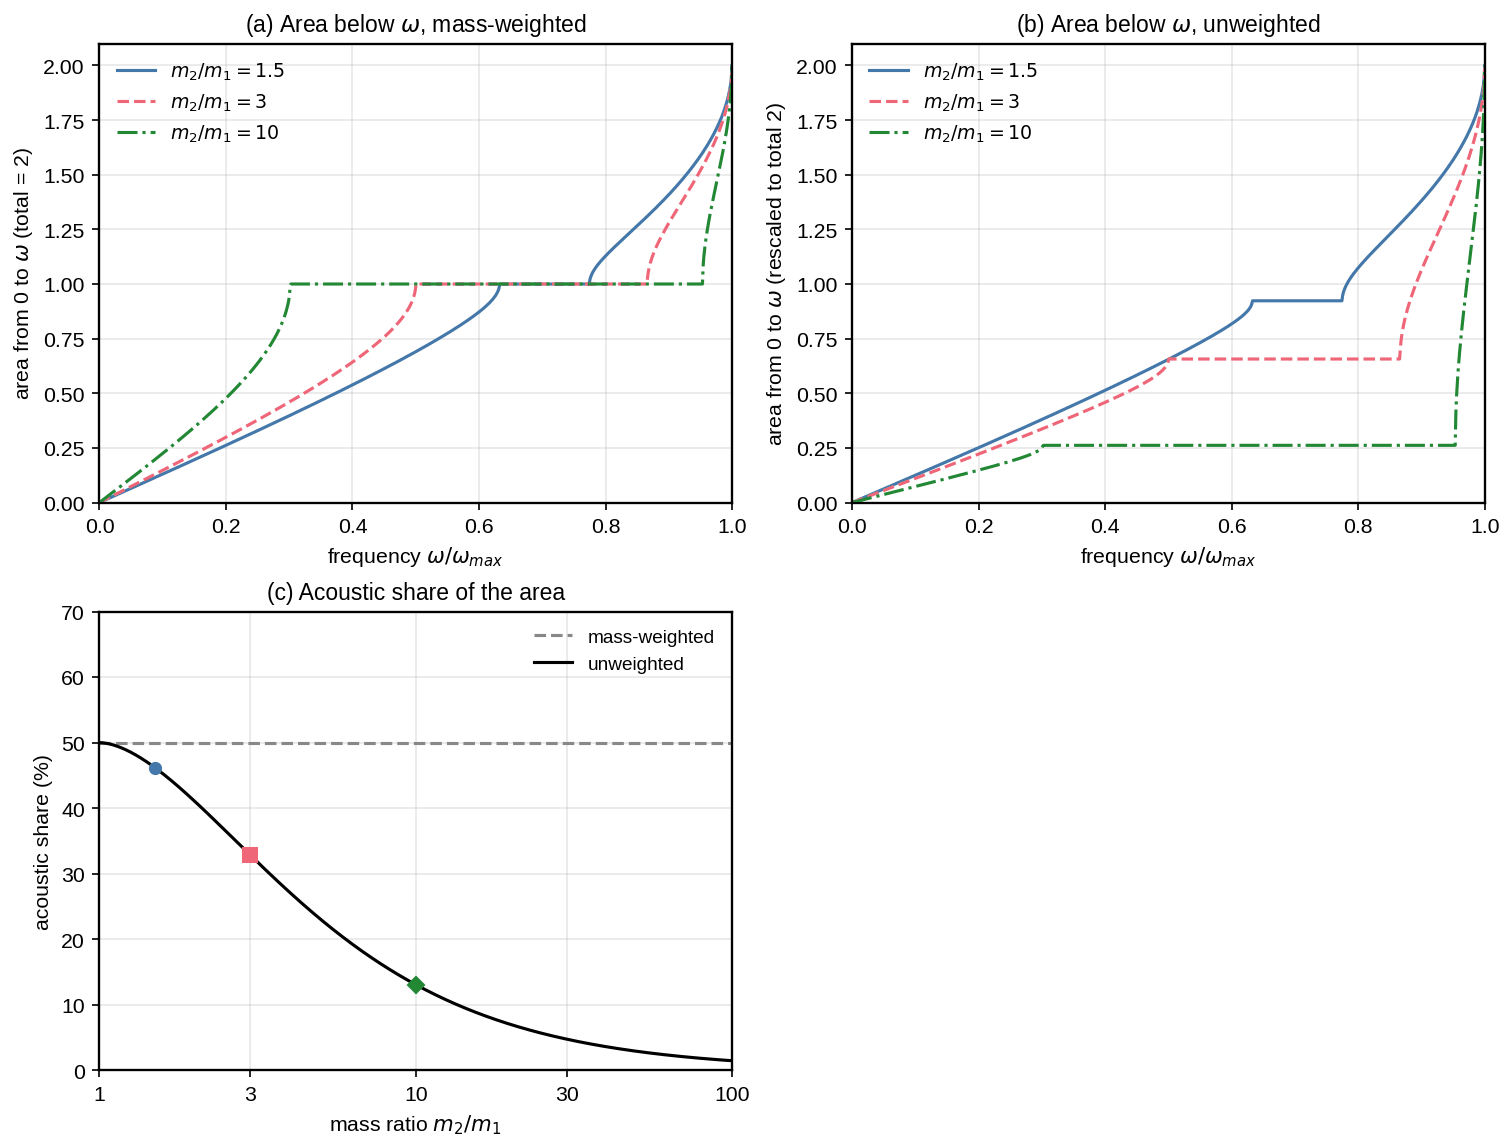

**Panel (a), the shared plateau at 1.00.** The system is an infinite model chain of alternating light ($m_1$) and heavy ($m_2$) atoms joined by equal springs, treated as classical and harmonic. Each curve integrates the Fourier transform of the thermal velocity autocorrelation, summed over atoms, from zero to $\omega$. Multiplying each atom's term by its mass cancels the $1/m$ of equipartition, so every mode contributes equally. The plateau therefore counts one acoustic mode per cell at any mass ratio. This count relies on harmonic forces: with anharmonicity, the weighted transform is still a velocity spectrum but no longer a census of eigenfrequencies.

**Panels (a) and (b), the ends of the plateaus.** Compare them horizontally: for each colour the gap opens and closes at the same frequencies in both panels. Omitting the masses moves no band edge, so checking the spectrum against known phonon frequencies will not expose the error. The edges even reveal the mass ratio. For this chain they scale as $m_2^{-1/2}$ and $m_1^{-1/2}$, and the green edges near 0.30 and 0.95 give $(0.95/0.30)^2\approx10$.

**Panel (b), top right corner.** All curves end at 2, but only because they were rescaled to do so. A correct total is no evidence of a correct density of states. The useful test is the partial integral up to the gap, where the salmon curve stops near 0.66 instead of 1.

**Panels (a) and (b), bottom left corner.** The order of the slopes reverses: green is steepest in (a) and shallowest in (b). In the long-wave limit both atoms of a cell move with the same velocity, so the unweighted signal of a mode is set by the total mass of the cell. After rescaling, the mode counts as

$$\frac{4m_1m_2}{(m_1+m_2)^2},$$

the harmonic mean of the masses divided by their arithmetic mean. For green this is $40/121=0.33$. A harmonic heat capacity computed from the green curve in (b) would thus be too small by two thirds as $T\to0$.

The reversal is exact. On the reduced frequency axis, the initial slope in (a) is $(2/\pi)(m_1+m_2)/\sqrt{m_1m_2}$. Multiplying by the factor above gives a slope in (b) proportional to the inverse of that in (a). Their product is $16/\pi^2\approx1.62$ for every mass ratio.

**Panel (b), the green corners at 0.30 and 0.95.** Both corners are van Hove singularities, and both survive without the masses, but with very different strengths. At the lower edge only heavy atoms move; at the upper edge only light ones do. The rescaled weights are $2m_1/(m_1+m_2)=2/11$ and $2m_2/(m_1+m_2)=20/11$, so their ratio is the mass ratio itself.

The lower weight can be checked just left of the corner, at $\omega/\omega_{max}=0.2992$. The area still missing from the plateau is $1-0.9255=0.0745$ in (a) and $0.2618-0.2482=0.0136$ in (b). Their ratio is 0.183, against $2/11=0.182$. No single correction factor can repair the acoustic band: green needs a factor of about 3 at its bottom and 5.5 at its top.

**Panel (c), the flat start at mass ratio 1.** The black curve leaves 50% with zero slope, which makes the omission look harmless for similar masses. With $\delta=(m_2-m_1)/(m_2+m_1)$, the acoustic fraction for small $\delta$ is

$$f_{\rm ac}\approx\frac12-\frac{\delta^2}{\pi}\ln\frac4\delta .$$

The logarithm is the less obvious part. It comes from modes near the zone boundary, where the two branches would be degenerate for equal masses. There, even a small mass difference separates the motion onto different atoms, so an expansion in powers of $\delta$ alone fails. At the blue point $\delta=0.2$, and the formula gives 46.2%, in agreement with the marker.

**Panel (c), the tail towards 100.** The curve falls to about 1.5%, although the dashed line still assigns half the modes to the acoustic branch. A simple picture gives this value. When $m_2\gg m_1$, a light atom in an acoustic mode follows the mean displacement of its two heavy neighbours. Averaged over all wavevectors, its mean square velocity is half that of a heavy atom. The acoustic signal per cell is then proportional to $(1+\tfrac12)/m_2$, while the total is close to $1/m_1$:

$$f_{\rm ac}\approx\frac{3}{2}\,\frac{m_1}{m_2}.$$

At a mass ratio of 100 this gives 1.5%. Counting only the heavy atoms would give 1%, so a third of the surviving acoustic signal belongs to the light atoms. At the green diamond the same estimate gives 15%, visibly above the plotted 13%: a ratio of 10 is not yet in the asymptotic regime.